Sticking of collapsed resist lines: from unstuck lengths to the contact energy

Two neighbouring PMMA lines that are pulled together while an isopropanol rinse dries can stay joined after the liquid has gone. Their tops then lie flat against each other, and below the joint a gap remains open over a height s, the unstuck length. This page derives s and then works backwards. From five readings of s and one stiffness reading it infers the contact energy, the elastic modulus and an offset in the width readings, each with its standard error. All readings are made up for the exercise, so the inferred values belong to the model and are not material data for PMMA.

1. Premises and conventions

The two lines have rectangular cross-sections of width W and height H and stand on a rigid substrate. The gap between the undeformed walls is S, and the pitch is P = W + S. The coordinate z runs upward from the substrate. Energies and forces are per unit length along the lines. The results hold under these premises:

(a) Each line is a linear elastic plate clamped at z = 0, free of stress when upright, and bending with small slopes and without shear deformation.

(b) The lines are long and deform in plane strain. With Young's modulus E and Poisson's ratio ν, the plane-strain modulus is E′ = E/(1 − ν²) and the bending stiffness is D = E′W³/12.

(c) The pair bends symmetrically and touches no other line. Each top moves sideways by S/2.

(d) Drying has pressed the tops into flat contact. The liquid has since left, so no capillary force remains.

(e) Separating unit area of the joint takes the work w_a, the contact energy, which counts both walls together. Walls that do not touch exert no force on each other, and the edge of the joint moves reversibly.

2. The forward problem

Let the joint begin at a trial height λ. Above λ the lines are straight and store no bending energy. Below λ they carry no distributed load, so the deflection obeys d⁴u/dz⁴ = 0. The clamp requires u = 0 and du/dz = 0 at z = 0, and the flat contact requires u = S/2 and du/dz = 0 at z = λ. The cubic that meets these conditions is

u(z) = (S/2)[3(z/λ)² − 2(z/λ)³].   (1)

Integrating (D/2)(d²u/dz²)² from 0 to λ gives 6D(S/2)²/λ³ for one line. Adding the second line and the joint of height H − λ gives the energy relative to two upright, separate lines:

U(λ) = E′W³S²/(4λ³) − w_a(H − λ).   (2)

Its derivative is dU/dλ = w_a − 3E′W³S²/(4λ⁴), and its second derivative is positive. U therefore has a single minimum, at λ = s with

s = [3EW³S²/(4(1 − ν²)w_a)]^(1/4).   (3)

If H > s, this minimum lies within the line. The edge of the joint settles at s, whatever the value of H, and the pair remains joined. If H < s, U falls with increasing λ all the way to the top, and the joint peels until it has no area. It then has no contact energy to hold the bent lines, and they spring apart. The condition for permanent sticking is thus H > s.

By (3), the bending energy at the minimum is w_a s/3, so

U(s) = w_a(4s/3 − H).   (4)

For s < H < 4s/3 the joined pair has more energy than the free pair but sits in a local minimum: it is metastable. For H > 4s/3 it has the lower energy of the two.

Equation (3) contains the material through a single length,

ℓ = w_a/E′, with s⁴ = 3W³S²/(4ℓ).   (5)

Multiplying w_a and E′ by the same factor leaves every s unchanged, so unstuck lengths cannot separate them. The second kind of datum we use is the stiffness of a free line. A sideways force f per unit length at its top produces the bending moment D d²u/dz² = f(H − z). Two integrations from the clamp give u(H) = fH³/(3D), and the stiffness is

k = f/u(H) = E′W³/(4H³).   (6)

3. The data

All lines have the height H = 600 nm, with a standard error σ_H = 5 nm. The pitches are taken as free of error. Each width reading X has a random error σ_X = 0.5 nm. In addition, all width readings share an unknown offset b, so that the true dimensions are

W = X − b,   S = P − X + b.   (7)

Each reading of s has a relative standard error ε_s = 2 %.

Pair   P (nm)   X (nm)   s (nm)
1      80      30.3      261
2      120      39.6      402
3      100      50.2      402
4      120      69.5      509
5      80      60.3      306

Another pair, the sixth, with P = 160 nm and X = 80.2 nm, was also pressed into contact but is found separated after drying. We keep it out of the fit and use it as a check.

A free line with the width reading X₀ = 50.1 nm has the stiffness k = 0.38 MPa, with a relative standard error ε_k = 4 %. The unit is that of a force per length divided by a deflection. All random errors are independent and have zero mean.

The task is to find b, E′ and w_a, with their errors.

4. Inversion

For a trial offset b, each of the N = 5 joined pairs gives its own value of ℓ through (5) and (7):

ℓᵢ(b) = 3Wᵢ³Sᵢ²/(4sᵢ⁴),   yᵢ(b) = ln(ℓᵢ/1 pm).   (8)

With the right b and perfect readings, all yᵢ would equal a = ln(ℓ/1 pm). We therefore choose a and b to minimise the unweighted sum

Φ = Σ [yᵢ(b) − a]².

At fixed pitch a wider line means a narrower gap, and the derivative of yᵢ with respect to the width is

gᵢ = 3/Wᵢ − 2/Sᵢ.   (9)

By (7), dyᵢ/db = −gᵢ. Setting the two derivatives of Φ to zero gives

a = ȳ(b),   Σ gᵢ(b)[yᵢ(b) − ȳ(b)] = 0,   (10)

where a bar denotes the mean over the five pairs. The second condition is one equation for b. Its numerical solution, followed by the first condition, gives

b = 4.03 nm,   ℓ = 8.74 pm.

The next table lists the corrected dimensions, the single-pair values of ℓ without and with the offset, and the unstuck lengths that (5) returns for the fitted parameters.

Pair   W (nm)   S (nm)   ℓᵢ(0) (pm)   ℓᵢ(b) (pm)   fitted s (nm)
1      26.3      53.7      11.11      8.46      259
2      35.6      84.4      11.53      9.21      407
3      46.2      53.8      9.01      8.19      395
4      65.5      54.5      9.57      9.32      517
5      56.3      23.7      7.28      8.58      305

Allowing for the offset lowers Φ from 0.14 to 0.013. The free line has the true width W₀ = X₀ − b = 46.1 nm, and (6) and (5) give

E′ = 4kH³/W₀³ = 3.36 GPa,
w_a = ℓE′ = 29.4 mJ/m².   (11)

Setting b = 0 would have given 2.61 GPa and 25.0 mJ/m² instead. The data do not separate E from ν, since both (3) and (6) contain them through E′. With an assumed ν = 0.35, Young's modulus of the model is E = 2.9 GPa.

5. How the errors carry through

We work to first order in the errors, written δ, and evaluate all coefficients at the fitted values. By (8) and (9), errors in the readings of pair i shift yᵢ by

ηᵢ = gᵢ δXᵢ − 4 δsᵢ/sᵢ,

which has the variance

σᵢ² = gᵢ²σ_X² + 16ε_s².   (12)

A relative error in s thus enters ℓᵢ fourfold. The width error drops out where gᵢ = 0, that is at 2W = 3S, where the changes of W³ and S² compensate.

If the fitted parameters shift by δa and δb, the residual of pair i is ηᵢ − δa − gᵢδb. Minimising the sum of its squares is a straight-line fit of ηᵢ against gᵢ, with slope δb and intercept δa. With Q = Σ(gᵢ − ḡ)², the solution is

δb = Σ cᵢηᵢ,   cᵢ = (gᵢ − ḡ)/Q,
δa = δℓ/ℓ = Σ dᵢηᵢ,   dᵢ = 1/N − ḡcᵢ.   (13)

This requires Q > 0. Pairs that all had the same g would respond alike to an offset, and at this order the offset could not be told from a change of ℓ.

The five curves ℓᵢ(b), drawn from (8) against the trial offset with all readings held fixed, come closest together at b = 4.0 nm, around ℓ = 8.7 pm, and spread apart on either side. On the logarithmic axis their slopes are set by −gᵢ, so that near the fit the curves of the narrow lines 1 and 2 fall steeply while that of pair 5, with its narrow gap, rises. This difference in slope is what fixes the offset.

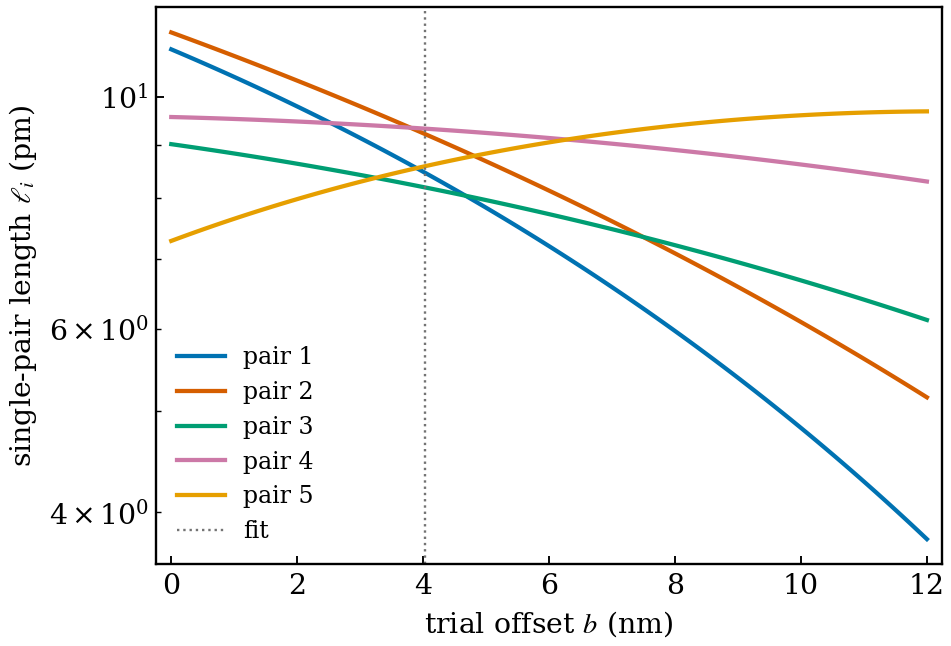

The logarithmic derivatives of (11) are

δE′/E′ = δk/k + 3δH/H − 3δX₀/W₀ + 3δb/W₀,
δw_a/w_a = δa + δE′/E′.

Both δa and δb come from the same ηᵢ, so their terms must be collected before squaring:

δw_a/w_a = δk/k + 3δH/H − 3δX₀/W₀ + Σ mᵢηᵢ,
mᵢ = 1/N + (3/W₀ − ḡ)cᵢ.   (14)

The coefficients for our data are:

Pair   gᵢ (1/nm)   σᵢ   cᵢ (nm)   dᵢ   mᵢ
1      0.0770      0.089      6.61      0.010      0.441
2      0.0606      0.086      4.38      0.074      0.359
3      0.0278      0.081      -0.12      0.204      0.196
4      0.0091      0.080      -2.68      0.277      0.102
5      -0.0310      0.081      -8.18      0.435      -0.098

The readings k, H and X₀ do not enter the fit (10), so their errors are independent of the ηᵢ. Together they contribute the relative variance

v₀ = ε_k² + (3σ_H/H)² + (3σ_X/W₀)².

Variances of independent terms add, which gives

σ_b² = Σ cᵢ²σᵢ²,
(σ_ℓ/ℓ)² = Σ dᵢ²σᵢ²,
(σ_E′/E′)² = v₀ + (3σ_b/W₀)²,
(σ_w/w_a)² = v₀ + Σ mᵢ²σᵢ².   (15)

The inferred parameters with their standard errors are

b = 4.0 ± 1.0 nm,
ℓ = 8.7 ± 0.4 pm (4.5 %),
E′ = 3.4 ± 0.3 GPa (8.6 %),
w_a = 29.4 ± 2.3 mJ/m² (7.8 %).

The offset supplies 56 % of the variance of E′, more than any one of the three direct readings. The covariance of a and b is Σ cᵢdᵢσᵢ², which corresponds to a correlation coefficient of −0.57. An offset that comes out too large raises E′ and tends to lower ℓ, so the two errors partly cancel in their product. Adding the relative errors of ℓ and E′ in quadrature would ignore this and overstate the error of w_a as 9.7 %.

The residuals test the model against the stated errors. They are what remains of the ηᵢ after the orthogonal projection onto a constant and onto gᵢ has been removed. The expected value of the minimum of Φ is therefore

Σ [1 − 1/N − cᵢ(gᵢ − ḡ)]σᵢ² = 0.021.

The value found, 0.013, is smaller, so the scatter calls for no further parameter.

A common scale error in s escapes this test. If every s is read too long by the same small fraction ε, all ηᵢ equal −4ε. Since Σcᵢ = 0 and Σdᵢ = Σmᵢ = 1, the offset, E′ and the residuals do not change, while ℓ and w_a come out too low by the fraction 4ε.

6. Checks and a prediction

For the sixth pair, (5) and (7) give s = 718 nm. This exceeds H, so the model predicts the observed separation. Read as a datum, the separation gives the bound ℓ ≤ 3W³S²/(4H⁴) = 18.0 pm, which the fitted value satisfies.

Pair 4 has s = 517 nm and 4s/3 = 690 nm. The height lies between the two, so by (4) this pair is joined in a metastable state. The other four joined pairs have H > 4s/3 and lie lower in energy than free lines.

The fit also fixes what premise (a) demands of the lines. By (1), the slope is largest at z = s/2, where it equals 3S/(4s). Among the five pairs it reaches 0.16. The bending strain (W/2)|d²u/dz²| is largest at the base and at the edge of the joint, where it equals 3WS/(2s²) = √(3ℓ/W). For the narrowest line this is 3.2 %, and the inferred parameters rest on linear elasticity up to that strain.

Finally, take a new pair with true dimensions W = S = 40 nm. Equation (5) gives δs/s = −δa/4, so the error of ℓ is divided by four, and the stiffness reading does not enter. Once pressed into flat contact, this pair stays joined if its height exceeds

s = 306 ± 3 nm.

For equal lines and gaps the limiting aspect ratio is s/W = [3W/(4ℓ)]^(1/4), here 7.7. At fixed ℓ it falls as the fourth root of the width when the pattern is scaled down.